\section{Square-root law for the life of an imprint template}

A template that gains permanent defects prints each of them again in every later imprint. A short life spreads the price of the template over few imprints, while a long life lets repeated defects accumulate. The life with the least mean cost per imprint follows from the balance of these two contributions.

\subsection{Premises and conventions}

A \emph{repeater} is a permanent defect of the template that is reproduced at the same place in each imprint made after the defect arose. One imprint means one pressing of the template into the resist. The life $N$ is the number of imprints made with one template before it is replaced, so $N$ is a positive integer. The premises are as follows.

\begin{enumerate}
\item Each template costs $C>0$. This sum contains everything that is paid once per template, including its purchase and its installation. A new template has no repeaters.
\item During imprint $k$ the template gains $X_k$ permanent defects. The mean is $\mathrm{E}[X_k]=\lambda>0$, the same for every $k$. No permanent defect is removed before the template is replaced.
\item A defect gained during imprint $k$ costs $c>0$ in each of the imprints $k+1,k+2,\ldots,N$. The costs of different repeaters add.
\item The life $N$ is fixed in advance and is the same for all templates. The total costs of different templates are independent random variables with the same distribution.
\item Money spent early and money spent late count equally.
\end{enumerate}

The third premise sets the counting convention: the imprint during which a defect arises bears no repeater cost. A different convention is treated below, and it leaves the best life unchanged. The mean cost derived below depends on $c$ and $\lambda$ through their product, so let
\begin{equation}
h=c\lambda .
\label{eq:h}
\end{equation}
This is the amount by which the expected repeater cost of an imprint rises from one imprint to the next.

\subsection{Expected cost of one template}

A defect that arises during imprint $k$ is printed in the remaining $N-k$ imprints. It therefore adds $c(N-k)$ to the cost of the template. With $X_k$ defects gained during imprint $k$, the total repeater cost of one life is
\begin{equation}
R_N=c\sum_{k=1}^{N}(N-k)X_k .
\label{eq:random}
\end{equation}
Expectation is linear, whether or not the gains in different imprints are independent. Since every $X_k$ has mean $\lambda$,
\begin{equation}
\mathrm{E}[R_N]=h\sum_{k=1}^{N}(N-k).
\label{eq:meanstart}
\end{equation}
The substitution $j=N-k$ turns the sum into the sum of the integers from $0$ to $N-1$, which equals $N(N-1)/2$. Hence
\begin{equation}
\mathrm{E}[R_N]=\frac{hN(N-1)}{2}.
\label{eq:meanR}
\end{equation}

The same result follows from the state of the template. Before imprint $k$ it has completed $k-1$ imprints and carries $\lambda(k-1)$ repeaters on average. The expected repeater cost of imprint $k$ is thus $h(k-1)$, and the sum over $k=1,\ldots,N$ is again $hN(N-1)/2$. The growth is quadratic because the number of repeaters grows linearly and each of them is paid for repeatedly.

\subsection{Cost per imprint in long production}

Suppose that $M$ templates are used one after another, each for $N$ imprints. If $R_N^{(i)}$ is the repeater cost of template $i$, the cost per imprint is
\begin{equation}
\frac{1}{MN}\sum_{i=1}^{M}\left(C+R_N^{(i)}\right).
\label{eq:average}
\end{equation}
By the fourth premise the terms of the sum are independent and identically distributed, and by Eq.~(\ref{eq:meanR}) their mean is finite. The strong law of large numbers then states that the average over templates tends to $C+\mathrm{E}[R_N]$ with probability one as $M\to\infty$. Division by $N$ gives the long-run cost per imprint,
\begin{equation}
F(N)=\frac{C}{N}+\frac{h(N-1)}{2}.
\label{eq:F}
\end{equation}
The first term is the replacement cost per imprint, and the second is the repeater cost per imprint. The first falls with $N$ and the second rises.

Any further cost that is the same for every imprint adds a constant to $F$ and cannot move its minimum. A template that starts with $n_0$ repeaters is an example. These initial defects cost $cn_0N$ in a life of $N$ imprints, hence $cn_0$ per imprint, whatever $N$ is. They raise the cost level but do not change the best life.

\subsection{Minimum for a continuous life}

Let $N$ first range over all positive real numbers. Equation~(\ref{eq:F}) can be written as
\begin{equation}
F(N)=\frac{C}{N}+\frac{hN}{2}-\frac{h}{2}.
\label{eq:split}
\end{equation}
The first two terms are positive, and their product $Ch/2$ does not depend on $N$. Completing the square gives
\begin{equation}
\frac{C}{N}+\frac{hN}{2}
=\left(\sqrt{\frac{C}{N}}-\sqrt{\frac{hN}{2}}\right)^2+\sqrt{2Ch},
\label{eq:square}
\end{equation}
because the cross term removed by the square is $2\sqrt{Ch/2}=\sqrt{2Ch}$. The square is never negative. It vanishes if and only if
\begin{equation}
\frac{C}{N}=\frac{hN}{2}.
\label{eq:equal}
\end{equation}
Multiplication by $2N/h$ gives $N^2=2C/h$. The unique positive solution is
\begin{equation}
N_0=\sqrt{\frac{2C}{h}}=\sqrt{\frac{2C}{c\lambda}} .
\label{eq:law}
\end{equation}
This is the square-root law. Since the minimum was found from a complete square, it is the global minimum over all positive $N$. Its value is
\begin{equation}
F(N_0)=\sqrt{2Cc\lambda}-\frac{c\lambda}{2}.
\label{eq:Fmin}
\end{equation}

The derivative gives the same condition. From Eq.~(\ref{eq:split}), $F'(N)=-C/N^2+h/2$, which vanishes at $N_0$, and $F''(N)=2C/N^3$ is positive.

\subsection{In what sense the two costs are equal}

Equation~(\ref{eq:equal}) equates the replacement cost per imprint with $hN/2$. Under the counting convention of the third premise, however, the repeater cost per imprint is $h(N-1)/2$. At $N_0$ the difference is therefore
\begin{equation}
\frac{C}{N_0}-\frac{h(N_0-1)}{2}=\frac{h}{2}.
\label{eq:gap}
\end{equation}
Relative to the replacement cost $C/N_0=hN_0/2$, this difference is $1/N_0$. The two costs thus become equal in the limit of a long life, with a relative difference that falls as the inverse of the life.

The remaining difference comes from the treatment of the imprint in which a defect arises. Let a fraction $\theta$ of the cost $c$ be charged to that imprint, with $0\le\theta\le1$. On average this adds $\theta c\lambda=\theta h$ to the cost of every imprint, so that
\begin{equation}
F_\theta(N)=\frac{C}{N}+\frac{h(N-1)}{2}+\theta h .
\label{eq:theta}
\end{equation}
The additional term is constant. The minimum stays at $N_0$ for every $\theta$. For $\theta=1/2$ the repeater cost becomes $hN/2$, and the two contributions at $N_0$ are exactly equal. This choice describes a defect that arises, on average, halfway through the imprint and is charged in proportion to the part that remains.

\subsection{Minimum for a whole number of imprints}

A life consists of whole imprints, so the comparison of neighbouring integers must complete the argument. From Eq.~(\ref{eq:F}),
\begin{equation}
F(N+1)-F(N)
=\frac{C}{N+1}-\frac{C}{N}+\frac{h}{2}
=\frac{h}{2}-\frac{C}{N(N+1)}.
\label{eq:difference}
\end{equation}
With $C=hN_0^2/2$ this becomes
\begin{equation}
F(N+1)-F(N)=\frac{h}{2}\left[1-\frac{N_0^2}{N(N+1)}\right].
\label{eq:differencetwo}
\end{equation}
The bracket increases with $N$. Hence $F$ falls as long as $N(N+1)<N_0^2$ and does not fall afterwards. A best integer life $N_*$ is the smallest positive integer for which $N(N+1)\ge N_0^2$. It satisfies
\begin{equation}
N_*(N_*-1)<N_0^2\le N_*(N_*+1).
\label{eq:bracket}
\end{equation}
If equality holds on the right, $N_*$ and $N_*+1$ have the same cost.

The left inequality gives $(N_*-1)^2\le N_*(N_*-1)<N_0^2$, hence $N_*<N_0+1$. The right inequality gives $N_0^2\le N_*(N_*+1)<(N_*+1)^2$, hence $N_*>N_0-1$. Together,
\begin{equation}
|N_*-N_0|<1 .
\label{eq:close}
\end{equation}
The square-root law therefore gives the best integer life to within one imprint.

The cost of rounding also follows. Replacing $C$ by $hN_0^2/2$ in Eq.~(\ref{eq:split}) and subtracting $F(N_0)=hN_0-h/2$ yields
\begin{equation}
F(N)-F(N_0)=\frac{h}{2}\left(\frac{N_0^2}{N}+N-2N_0\right)
=\frac{h(N-N_0)^2}{2N}.
\label{eq:excess}
\end{equation}
For $N=N_*$, Eq.~(\ref{eq:close}) bounds this excess by $h/(2N_*)$.

\subsection{Two equivalent replacement rules}

Multiplying Eq.~(\ref{eq:bracket}) by $h/2$ and using Eq.~(\ref{eq:meanR}) gives
\begin{equation}
\mathrm{E}[R_{N_*}]<C\le\mathrm{E}[R_{N_*+1}].
\label{eq:accumulated}
\end{equation}
The best life is thus the last one for which the accumulated expected repeater cost is still below the price of a template. This is the integer form of the equality of costs, stated for a whole life instead of for one imprint.

A second rule compares the next imprint with the average. After $N$ imprints the template carries $\lambda N$ repeaters on average, so one more imprint has the expected repeater cost $hN$. The total expected cost then rises from $NF(N)$ to $NF(N)+hN$, and
\begin{equation}
F(N+1)-F(N)=\frac{NF(N)+hN}{N+1}-F(N)=\frac{hN-F(N)}{N+1}.
\label{eq:marginal}
\end{equation}
A longer life lowers the average as long as the expected cost of the next imprint is below the present average. The price $C$ does not enter the cost of the next imprint, because it has already been paid. It enters through the average $F(N)$ with which that cost is compared.

\subsection{Dependence on the parameters}

Equation~(\ref{eq:law}) fixes how the life responds to each parameter. A template four times as expensive should be used twice as long. A defect rate four times as high halves the life. The mean number of repeaters gained in a life $N_0$ is
\begin{equation}
\lambda N_0=\sqrt{\frac{2C\lambda}{c}} .
\label{eq:number}
\end{equation}
It grows with the square root of $\lambda$: a higher defect rate shortens the life, but by a smaller factor than the one by which the rate rises.

To express the effect of a poorly chosen life, let $N=xN_0$ and let $G(N)=C/N+hN/2$, which is the cost per imprint for $\theta=1/2$. At $N_0$ both terms equal $hN_0/2$. At $xN_0$ the first is divided by $x$ and the second is multiplied by $x$. Hence
\begin{equation}
\frac{G(xN_0)}{G(N_0)}=\frac12\left(x+\frac1x\right).
\label{eq:ratio}
\end{equation}
The ratio is unchanged when $x$ is replaced by $1/x$. Half the best life and twice the best life both raise the cost $G$ by a factor $5/4$.

An error in the parameters acts through a square root. If the ratio $C/(c\lambda)$ is estimated as $r$ times its true value, the chosen life is $\sqrt r\,N_0$, and Eq.~(\ref{eq:ratio}) applies with $x=\sqrt r$. An estimate that is wrong by a factor of two in either direction raises $G$ by 6.1 per cent.

\subsection{Spread about the mean}

The function $F$ is a mean, and a finite number of templates scatters about it. To find the scatter, let the $X_k$ in addition be independent Poisson variables, whose variance equals their mean $\lambda$. The variances of the independent terms in Eq.~(\ref{eq:random}) add:
\begin{equation}
\mathrm{Var}(R_N)=c^2\lambda\sum_{k=1}^{N}(N-k)^2
=\frac{c^2\lambda N(N-1)(2N-1)}{6}.
\label{eq:variance}
\end{equation}
The last step uses the sum of the squares of the integers from $0$ to $N-1$. The price $C$ is fixed and adds no variance. The average cost per imprint over $M$ independent templates therefore has the standard deviation
\begin{equation}
\sigma_M=\frac{\sqrt{\mathrm{Var}(R_N)}}{N\sqrt M}
=c\sqrt{\frac{\lambda(N-1)(2N-1)}{6NM}} .
\label{eq:sigma}
\end{equation}
It falls as $1/\sqrt M$. The Poisson premise enters this spread, whereas the best life depends on the distribution of the gains only through its mean $\lambda$.

\subsection{Illustration: a replica template for memory chips}

Consider a model replica template for memory chips that gains one new repeater per 10000 imprints on average, so that $\lambda=1/$10000. All costs are expressed in one common cost unit. The template is assumed to cost $C=$ 5000 units, and each repeater is assumed to cost $c=$ 0.2 units in every later imprint. The results belong to this model.

Equation~(\ref{eq:law}) gives
\begin{equation}
N_0=\sqrt{\frac{2C}{c\lambda}},
\end{equation}
with the value 22360.7 imprints. The condition in Eq.~(\ref{eq:bracket}) selects the integer life $N_*=$ 22361. The accumulated expected repeater cost is 4999.92 units for this life and 5000.37 units for a life longer by one imprint. The price of the template lies between these two values, as Eq.~(\ref{eq:accumulated}) requires.

The table compares the best life with a shorter and a longer one. Costs are in units per imprint, from Eq.~(\ref{eq:F}).

\begin{center}
\begin{tabular}{rrrr}
\hline
Life $N$ & Replacement & Repeaters & Sum \\
\hline
10000 & 0.500 & 0.100 & 0.600 \\
22361 & 0.224 & 0.224 & 0.447 \\
40000 & 0.125 & 0.400 & 0.525 \\
\hline
\end{tabular}
\end{center}

The shorter life costs 34.2 per cent more than the best one, because the price of the template is spread over fewer imprints. The longer life costs 17.4 per cent more, because of its accumulated repeaters. At the best life the template carries 2.24 repeaters on average before its last imprint.

The life $N$ is varied in the figure, which shows the replacement cost, the repeater cost and their sum $F(N)$ per imprint for fixed $C=$ 5000 units, $c=$ 0.2 units and $\lambda=1/$10000. The falling replacement cost and the rising repeater cost cross almost exactly at $N_0$, where the sum has its minimum. The sum is flat around this minimum and rises more steeply towards short lives than towards long ones.

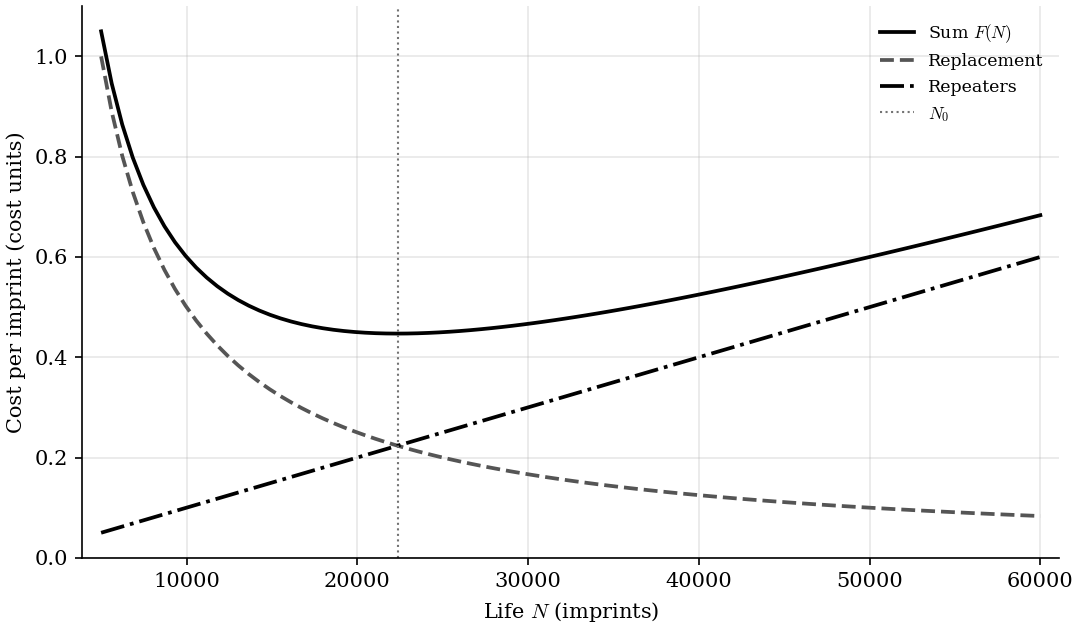

With Poisson gains, the standard deviation of the cost per imprint is 0.173 units for a single template and 0.0173 units for the average over 100 templates. The mean at the best life is 0.447 units per imprint.